## Appendix: Second-neighbour resonance integrals and the pairing theorem

### A.1 Where the assumption enters

The carbon atoms of an alternant hydrocarbon divide into a starred and an unstarred set, with every bond joining the two sets. Let each atom supply one π orbital and one electron, the orbitals being orthonormal and the electrons independent. All Coulomb integrals equal $\alpha$, and all resonance integrals of bonds equal $\beta<0$. The assumption examined here is that resonance integrals between non-bonded atoms vanish.

The Hamiltonian is then $H=\alpha I+\beta A$, where $A_{rs}=1$ for bonded atoms and $0$ otherwise. Its levels are $E=\alpha+x\beta$ with $A\mathbf c=x\mathbf c$. We take the eigenvalues to be nondegenerate and nonzero, and the eigenvectors real and normalised.

Let $\Gamma$ be diagonal, with $\gamma_r=+1$ on starred and $\gamma_r=-1$ on unstarred atoms. The assumption enters in one step: because $A$ has no element within a set,

$$\Gamma A\Gamma=-A. \tag{A1}$$

Each bonding orbital $\mathbf c_k$, with $x_k>0$ and coefficients $c_{rk}$, therefore has a partner $\mathbf c_{\bar k}=\Gamma\mathbf c_k$ at $-x_k$. In the neutral ground state the bonding orbitals are doubly occupied, and the density matrix is $P=2\sum_k\mathbf c_k\mathbf c_k^{\mathsf T}$; throughout, $k$ and $l$ run over bonding orbitals. Completeness gives $P+\Gamma P\Gamma=2I$, or

$$(1+\gamma_r\gamma_s)P_{rs}=2\delta_{rs}.$$

Hence the populations are $q_r=P_{rr}=1$, and the bond orders $p_{rs}=P_{rs}$ vanish between different atoms of one set. Together with the pairing of levels, this is the Coulson–Rushbrooke theorem.

### A.2 The first correction

Give every pair of second neighbours a resonance integral $\beta'=\lambda\beta$, so that

$$H=\alpha I+\beta(A+\lambda B),$$

where $B_{rs}=1$ for such pairs and $0$ otherwise. We take $|\lambda|$ small enough for the levels to keep their order and for the perturbation series to converge. Second neighbours belong to the same set, so $\Gamma B\Gamma=+B$, and (A1) is replaced by

$$\Gamma(A+\lambda B)\Gamma=-(A-\lambda B).$$

Partners now belong to opposite values of $\lambda$:

$$x_{\bar k}(\lambda)=-x_k(-\lambda),\qquad \Gamma P(\lambda)\Gamma+P(-\lambda)=2I. \tag{A2}$$

The centre of a pair, $(x_k+x_{\bar k})/2$, the deviation $q_r-1$ and the bond orders within a set are thus odd in $\lambda$. Their first-order expressions have remainders of order $\lambda^3$. The splitting of a pair and the bond orders between the sets are even in $\lambda$ and have no first-order change.

The element $(A^2)_{rs}$ counts the neighbours common to $r$ and $s$. In the absence of four-membered rings, two different atoms share at most one, so

$$B=A^2-D,$$

where $D$ is diagonal and holds the number $d_r$ of carbon neighbours of each atom.

**Levels.** From here on $x_k$ and $\mathbf c_k$ denote unperturbed quantities. First-order perturbation theory gives both partners the same shift:

$$E_{k,\bar k}=\alpha\pm x_k\beta+\beta' b_k,\qquad b_k=\mathbf c_k^{\mathsf T}B\mathbf c_k=x_k^2-\sum_r d_rc_{rk}^2. \tag{A3}$$

Since $2\sum_k b_k=\operatorname{tr}B=0$, the total π energy is unchanged at this order. For the same reason, nonzero shifts cannot all be equal and cannot be absorbed into $\alpha$.

**Density matrix.** The orbitals change by

$$\delta\mathbf c_k=\lambda\sum_{j\ne k}\frac{\mathbf c_j^{\mathsf T}B\mathbf c_k}{x_k-x_j}\,\mathbf c_j,$$

with $j$ running over all levels. In $\delta P$ the terms that mix two occupied orbitals cancel in pairs. For an empty orbital $j=\bar l$ the denominator is $x_k+x_l$. Neither $A^2$ nor $I$ connects different eigenvectors of $A$, so the numerator is

$$w_{kl}=-\sum_t\gamma_t(d_t-2)\,c_{tk}c_{tl}.$$

Using $w_{kl}=w_{lk}$, we obtain

$$\delta P_{rs}=2\lambda(\gamma_r+\gamma_s)\sum_{k,l}\frac{w_{kl}\,c_{rk}c_{sl}}{x_k+x_l}. \tag{A4}$$

At first order, second-neighbour coupling therefore acts on the density as a change $-\beta'(d_t-2)$ of the Coulomb integrals would. Its sources are the branch points and chain ends of the carbon skeleton.

### A.3 Size in styrene

Number the ring atoms 1 to 6, with the vinyl group attached through the bonds 1–7 and 7–8. The starred set is 1, 3, 5, 8. The characteristic polynomial is

$$\det(xI-A)=(x^2-1)(x^2-2)(x^4-5x^2+2),$$

whose roots are distinct and nonzero. Here $d_1=3$, $d_8=1$ and all other $d_r=2$, so

$$b_k=x_k^2-2+w_{kk},\qquad w_{kl}=c_{8k}c_{8l}-c_{1k}c_{1l}.$$

We assume $\lambda$ = 0.1; the corrections below belong to this model of styrene. Equation (A3) gives the following shifts of the pair centres, in units of $\beta$.

| $k$ | $x_k$ | $w_{kk}$ | $b_k$ | Shift $\lambda b_k$ |
|---|---|---|---|---|
| 1 | 2.136 | -0.243 | 2.319 | 0.232 |
| 2 | $\sqrt2$ | 0 | 0 | 0 |
| 3 | 1 | 0 | −1 | -0.100 |
| 4 | 0.662 | 0.243 | -1.319 | -0.132 |

Direct diagonalisation of $A+\lambda B$ reproduces these centres to within 4.0 × 10⁻⁴ in the same units. The centre of the frontier pair, $k=4$, rises above $\alpha$ by 10.0 % of the unperturbed gap. The gap itself, being even in $\lambda$, goes from 1.324 to 1.323 in units of $|\beta|$.

The quantities in the next table all vanish under the theorem.

| Quantity | First order, (A4) | Direct diagonalisation |
|---|---|---|
| $q_1-1$ | -0.0307 | -0.0311 |
| $q_2-1=q_6-1$ | 0.0055 | 0.0056 |
| $q_3-1=q_5-1$ | -0.0005 | -0.0004 |
| $q_4-1$ | 0.0023 | 0.0021 |
| $q_7-1$ | -0.0386 | -0.0386 |
| $q_8-1$ | 0.0569 | 0.0572 |
| $p_{18}$ | -0.0044 | -0.0041 |
| $p_{27}$ | 0.0220 | 0.0222 |

The largest population change is on the terminal carbon, which gains 0.057 electron at first order. The vinyl group as a whole draws 0.018 electron from the ring. By (A2), every entry of this table reverses sign with $\lambda$.

The populations from direct diagonalisation stay close to the straight lines of (A4) as $\lambda$ is varied, because the remainder is only of order $\lambda^3$. The figure compares the two results for $q_r-1$ on the three most affected atoms of styrene, with the assumed value $\lambda$ = 0.1 marked. For positive $\lambda$ the chain end, atom 8, gains charge while the branch point, atom 1, and atom 7 lose it; all the curves cross zero at $\lambda=0$, where the pairing theorem holds.

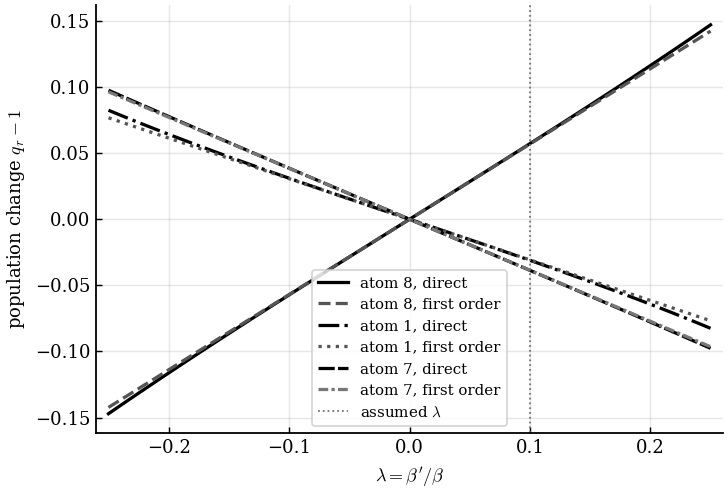

